\section*{Question}

I have 20 mA of 40 keV As$^+$ entering a field-free drift. A fixed 98 percent of the beam's space charge is neutralised. The beam starts round, uniform, cold and parallel. How does its radius scale with distance, current, energy and the rest, and where does slight broadening turn into free expansion?

\section*{Answer}

\textbf{One equation.} Let $r(z)$ be the edge radius, $r_0$ its initial value, $I$ the electrical ion current, $q$ the ion charge, $m$ its mass, $v$ its constant axial speed and $f$ the neutralised fraction, uniform across the beam. I take a steady, nonrelativistic beam with $(dr/dz)^2\ll1$, and omit the magnetic self-force and the axial self-field. The net charge per length is $I(1-f)/v$, so Gauss's law gives the edge field $I(1-f)/(2\pi\varepsilon_0 v r)$. With $d/dt=v\,d/dz$,
\begin{equation}
\frac{d^2r}{dz^2}=\frac{\kappa}{r},\qquad \kappa=\frac{qI(1-f)}{2\pi\varepsilon_0 m v^3}=\frac{qI(1-f)\sqrt m}{4\sqrt{2}\pi\varepsilon_0E^{3/2}},
\end{equation}
where $E=mv^2/2$. Inside the beam the field is proportional to radius, so every ion keeps its fraction of the edge radius and the density stays uniform.

\textbf{Dimensional analysis.} Equation (1) lets transverse and axial lengths carry separate units, $X$ and $Z$. Then $\kappa$ has units $X^2Z^{-2}$, and $\kappa z^2/r_0^2$ is the one independent group containing $z$. Define
\begin{equation}
R=\frac r{r_0},\qquad \eta=\frac{\sqrt{2\kappa}\,z}{r_0}.
\end{equation}
Multiplying (1) by $dr/dz$ and integrating from a parallel start gives $(dR/d\eta)^2=\ln R$, hence
\begin{equation}
\eta=\int_1^R\frac{du}{\sqrt{\ln u}},\qquad z=\frac{r_0}{\sqrt{2\kappa}}\int_1^R\frac{du}{\sqrt{\ln u}} .
\end{equation}
All the parameters act through $\eta\propto z\,r_0^{-1}I^{1/2}(1-f)^{1/2}q^{1/2}m^{1/4}E^{-3/4}$.

\textbf{Small $\eta$.} In scaled form (1) reads $R''=1/(2R)$. Inserting $R=1+\eta^2/4+\alpha(\eta^2/4)^2$ and matching the $\eta^2$ terms gives $3\alpha/4=-1/8$, so $\alpha=-1/6$ and
\begin{equation}
R=1+\frac{\eta^2}{4}-\frac{1}{6}\left(\frac{\eta^2}{4}\right)^2+O(\eta^6),\qquad
r-r_0\simeq\frac{\kappa z^2}{2r_0}-\frac{r_0}{6}\left(\frac{\kappa z^2}{2r_0^2}\right)^2.
\end{equation}
The leading broadening goes as $z^2I(1-f)q\,m^{1/2}E^{-3/2}/r_0$. The correction is negative because the force weakens as the beam widens.

\textbf{Large $\eta$.} Put $\ell=\ln R$ and $u=e^{\ell-t}$ in (3):
\begin{equation}
\eta=\frac{R}{\sqrt{\ell}}\int_0^{\ell}\frac{e^{-t}\,dt}{\sqrt{1-t/\ell}}
=\frac{R}{\sqrt{\ell}}\left(1+\frac{1}{2\ell}+\frac{3}{4\ell^2}+\cdots\right).
\end{equation}
With $\Lambda=\ln\eta$, taking logarithms gives $\ell=\Lambda+\tfrac{1}{2}\ln\Lambda+o(1)$. Solving (5) for $R$ then yields
\begin{equation}
r\simeq z\sqrt{2\kappa\Lambda}\left(1+\frac{\ln\Lambda-2}{4\Lambda}\right).
\end{equation}
The radius is now proportional to $z\sqrt{\kappa}$ apart from logarithms, and $r_0$ enters through those logarithms alone.

\textbf{The crossover.} I place it where the local exponent $d\ln R/d\ln\eta$ reaches 1. With $x=\sqrt{\ln R}$ and $G(x)=e^{-x^2}\int_0^x e^{s^2}ds$, equation (3) becomes $\eta=2e^{x^2}G$, and
\begin{equation}
\frac{d\ln R}{d\ln\eta}=2xG(x),\qquad G'(x)=1-2xG(x).
\end{equation}
The crossover is therefore a stationary point of $G$. Each such point has $G''=-1/x<0$ and is a maximum, so there can be no second one. It lies at
\begin{equation}
2x_\times G(x_\times)=1,\qquad R_\times=e^{x_\times^2},\qquad \eta_\times=R_\times/x_\times ,
\end{equation}
which gives $R_\times=$ 2.35 and $\eta_\times=$ 2.54.

Setting the local exponent to 1 means $dR/d\eta=R/\eta$, so the tangent to $R(\eta)$ at the crossover passes through the origin. The plot shows this tangent with the full result (3) and the series (4) up to its $\eta^4$ term; in these scaled variables the curves hold for any beam parameters within the model. The series follows the full curve at small $\eta$ and falls increasingly below it beyond the crossover.

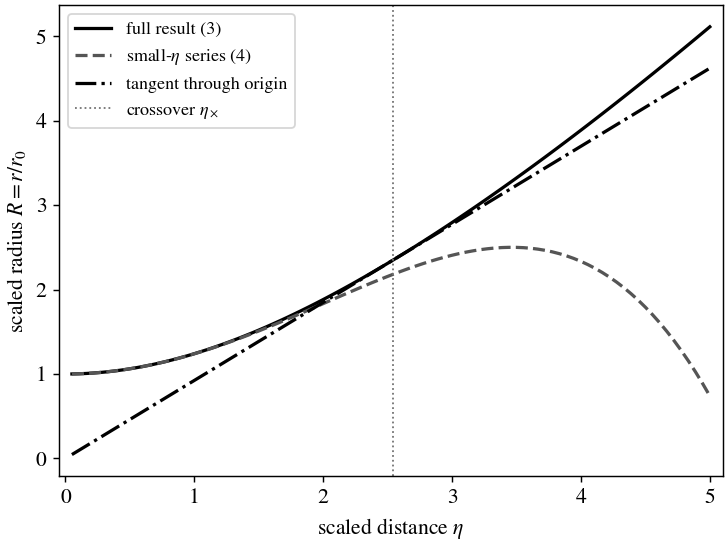

This point also answers a design question. At fixed $z$ and $\kappa$, $dr/dr_0=R-\eta R'=R\,G'(x)$, which is negative for small $r_0$ and positive for large $r_0$. The final radius thus has a minimum, $r_{\min}=x_\times\sqrt{2\kappa}\,z$, at $r_0=\sqrt{2\kappa}\,z/\eta_\times$.

\textbf{Your beam.} I use $m=$ 74.92 amu, and assume $r_0=$ 15 mm and a drift of 1 m. Then $\sqrt{2\kappa}=$ 0.0237 and $\eta=$ 1.58, on the small side of the crossover. Equation (3) gives $R=$ 1.57, a final radius of 23.6 mm. The two correction terms written in (4) give 23.4 mm.

Changing one parameter at a time, with the others held, puts the crossover here:

\begin{tabular}{lll}
Parameter & Crossover & Large-$\eta$ side \\
\hline
$z$ & 1.61 m & above \\
$r_0$ & 9.31 mm & below \\
$I$ & 51.9 mA & above \\
$f$ & 94.8 percent & below \\
$E$ & 21.2 keV & below \\
$q$ (as a continuous variable) & 2.60 $e$ & above \\
$m$ (as a continuous variable) & 6.74 times the As mass & above
\end{tabular}

For this drift the smallest attainable final radius is 21.9 mm, reached by starting at the $r_0$ in the table.

As $f\to1$, $r-r_0$ vanishes in proportion to $1-f$. At the other end, $f=0$ raises $\eta$ to 11.2 and the final radius to 214 mm. The squared edge slope, $2\kappa\ln R$, is then 0.074, which is the quantity taken as small against 1 in the derivation.